## Coffin–Manson law from strain-driven crack growth: limits and scaling

### Premises and dimensional analysis

A solder ball of diameter $D$ contains one crack of length $a$. It is cycled at fixed temperature and frequency with a constant plastic shear strain range $\Delta\gamma$ (engineering strain, peak to peak). The life is the number of cycles that takes the crack from $a_0$ to a failure length $a_f$; none are allotted to nucleation.

Suppose the growth per cycle depends on $\Delta\gamma$, on dimensionless material constants and on no length but $a$. Since the cycle number $N$ and the strain are pure numbers, dimensional homogeneity requires $da/dN=a\,f(\Delta\gamma)$. A power law for $f$ is a further premise:

$$\frac{da}{dN}=ka,\qquad k=C\,\Delta\gamma^{\,p},\tag{1}$$

with positive, dimensionless $C$ and $p$. Integration gives $a=a_0e^{kN}$ and the life

$$N_f=\frac{\Lambda}{C\,\Delta\gamma^{\,p}},\qquad \Lambda=\ln\frac{a_f}{a_0}.\tag{2}$$

Solved for the strain amplitude in terms of $2N_f$ reversals, this is the Coffin–Manson law,

$$\frac{\Delta\gamma}{2}=\gamma_f'\,(2N_f)^{-1/p},\qquad \gamma_f'=\frac12\left(\frac{2\Lambda}{C}\right)^{1/p}.$$

Scaling both crack lengths by one factor leaves the life unchanged.

### The crack-length ratio

With $\delta=(a_f-a_0)/a_0$, the logarithm $\Lambda=\ln(1+\delta)$ has the limits

$$\Lambda\simeq\delta-\frac{\delta^2}{2}\quad(\delta\ll1),\qquad \Lambda\simeq\ln\delta+\frac1\delta\quad(\delta\gg1).$$

The life crosses over from linear to logarithmic in the crack extension at $\delta\sim1$. Its sensitivity to the initial flaw is $\partial\ln N_f/\partial\ln a_0=-1/\Lambda$, and half of it is spent below the length $\sqrt{a_0a_f}$.

### The strain and the coefficient

Both $\Delta\gamma$ and $C$ act through $k$. Equation (1) treats $N$ as continuous. If instead each cycle adds $k$ times the length at its start, then $a_{n+1}=(1+k)a_n$, and failure occurs in the first whole cycle at or beyond

$$N_d=\frac{\Lambda}{\ln(1+k)}.\tag{3}$$

Expanding the denominator gives

$$N_d\simeq\frac{\Lambda}{k}\left(1+\frac k2-\frac{k^2}{12}\right)\quad(k\ll1),\qquad N_d\simeq\frac{\Lambda}{\ln k}\left(1-\frac{1}{k\ln k}\right)\quad(k\gg1).$$

For $k\ll1$, $N_d$ before rounding up exceeds (2) by $\Lambda/2$ cycles to leading order, independent of strain. The power law gives way to an inverse logarithm near $k=1$, that is, at $\Delta\gamma_*=C^{-1/p}$. For $k\ge\delta$ the first cycle breaks the joint.

### The exponent

For $\Delta\gamma<1$ put $L=\ln(1/\Delta\gamma)$, so that $N_f=(\Lambda/C)e^{pL}$. When $pL\ll1$, the life is $(\Lambda/C)(1+pL)$ to first order and depends logarithmically on strain. The crossover lies at $p\sim1/L$. The fractional strain increase that halves the life is

$$\eta=2^{1/p}-1\simeq\frac{\ln2}{p}+\frac{(\ln 2)^2}{2p^2}\quad(p\gg1),$$

so a large exponent leaves a narrow strain margin.

### A microstructural length

Equation (2) diverges as $a_0\to0$. Assume now that the damaged zone extends a fixed length $\ell$ beyond the tip, so that $da/dN=k(a+\ell)$. The life $N_\ell$ obeys

$$kN_\ell=\ln\frac{a_f+\ell}{a_0+\ell}.\tag{4}$$

Expansion in the small ratios gives three regimes:

$$kN_\ell\simeq\begin{cases}\Lambda-\ell\left(\dfrac1{a_0}-\dfrac1{a_f}\right), & \ell\ll a_0,\\[2ex] \ln\dfrac{a_f}{\ell}-\dfrac{a_0}{\ell}+\dfrac{\ell}{a_f}, & a_0\ll\ell\ll a_f,\\[2ex] \dfrac{a_f-a_0}{\ell}\left(1-\dfrac{a_f+a_0}{2\ell}\right), & \ell\gg a_f.\end{cases}$$

Beyond the crossover $\ell\sim a_0$, the length $\ell$ replaces the flaw size in the logarithm, and the life stays finite as $a_0\to0$. Beyond $\ell\sim a_f$, the crack advances at the nearly constant rate $k\ell$.

### The ball diameter

Return to $\ell=0$ and assume that the strain driving the crack rises inversely with the remaining ligament, to $\Delta\gamma/(1-x)$ with $x=a/D$. With $x_0=a_0/D$ and $x_f=a_f/D$, the life $N_D$ follows from

$$kN_D=\int_{x_0}^{x_f}\frac{(1-x)^p}{x}\,dx=\Lambda-p(x_f-x_0)+\frac{p(p-1)}{4}\left(x_f^2-x_0^2\right)-\cdots.\tag{5}$$

The binomial series used here ends with the terms shown when $p=2$. We place the crossover where the growth rate is twice that of (1), at $a_\times=D(1-2^{-1/p})$.

For complete severance, $x_f=1$, subtract the integrand from $1/x$ and extend the integral of the difference to zero. For $x_0\ll1$ and $px_0\ll1$ this gives

$$kN_D\simeq\ln\frac{D}{a_0}-H_p+px_0,\qquad H_p=\int_0^1\frac{1-(1-x)^p}{x}\,dx,$$

with $H_2=3/2$. In both (4) and (5), $kN$ is independent of strain. The added lengths therefore change the Coffin–Manson coefficient and preserve the exponent.

### A eutectic SnPb ball

Take a plastic shear strain range of 2 %. The ball is represented by assumed model parameters: $C$ = 5, $p$ = 2, $a_0$ = 5 µm, $a_f$ = 100 µm, $\ell$ = 1 µm and $D$ = 500 µm. The results belong to this model, not to the alloy.

Then $k$ = 0.00200, $\Lambda$ = 3.00 and $\gamma_f'$ = 0.547, and (2) gives $N_f$ = 1498 cycles. Half of these pass before the crack reaches 22.4 µm. Raising the strain by 41.4 % of its value halves the life.

The ratio $\delta$ = 19 is on the logarithmic side of its crossover, and $p$ exceeds $1/L$ = 0.256. The strain lies below $\Delta\gamma_*$ = 44.7 %, and $a_f$ lies below $a_\times$ = 146 µm. Each modification, applied separately, changes the life as follows.

| Modification | Life (cycles) | Change from $N_f$ (%) | First-order estimate (%) |
|---|---|---|---|
| Discrete cycles, $N_d$ of (3), before rounding up to a whole cycle | 1499 | 0.100 | 0.100 |
| Microstructural length, (4) | 1412 | −5.75 | −6.34 |
| Finite ball, (5) | 1318 | −12.0 | −12.7 |

The finite ligament gives the largest of the three corrections and discreteness the smallest. Within these models, (2) is the leading term when $k\ll1$, $k\ll\Lambda$, $\ell\ll a_0$, $a_f\ll D$ and $p\,a_f\ll D$.

The plot below shows the lives (2), (4) and (5) against the initial crack length $a_0$, at fixed $k$ = 0.00200, $a_f$ = 100 µm, $\ell$ = 1 µm and $D$ = 500 µm. As the flaw shrinks, $N_f$ grows logarithmically without bound, and the finite ball lowers it by an amount that tends to a constant 190 cycles. The life $N_\ell$ follows $N_f$ for $a_0\gg\ell$, bends away near $a_0\sim\ell$ and levels off at 2308 cycles.

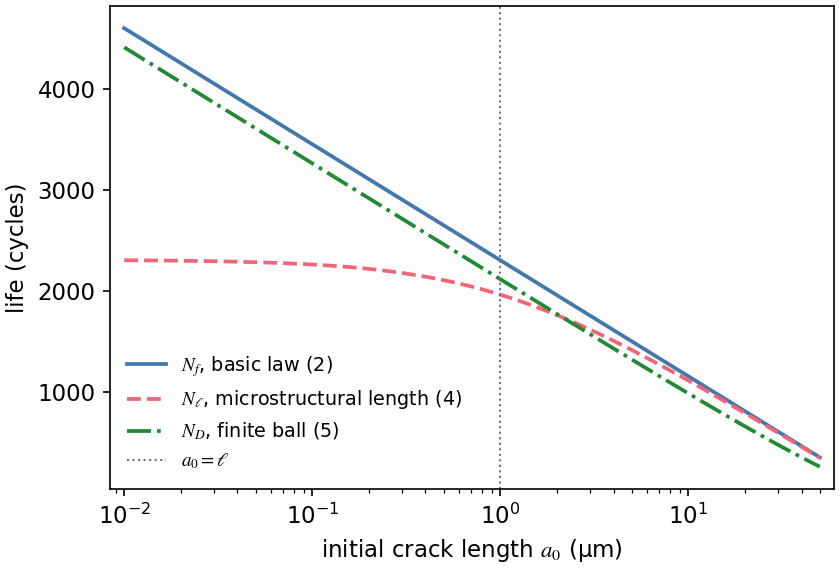

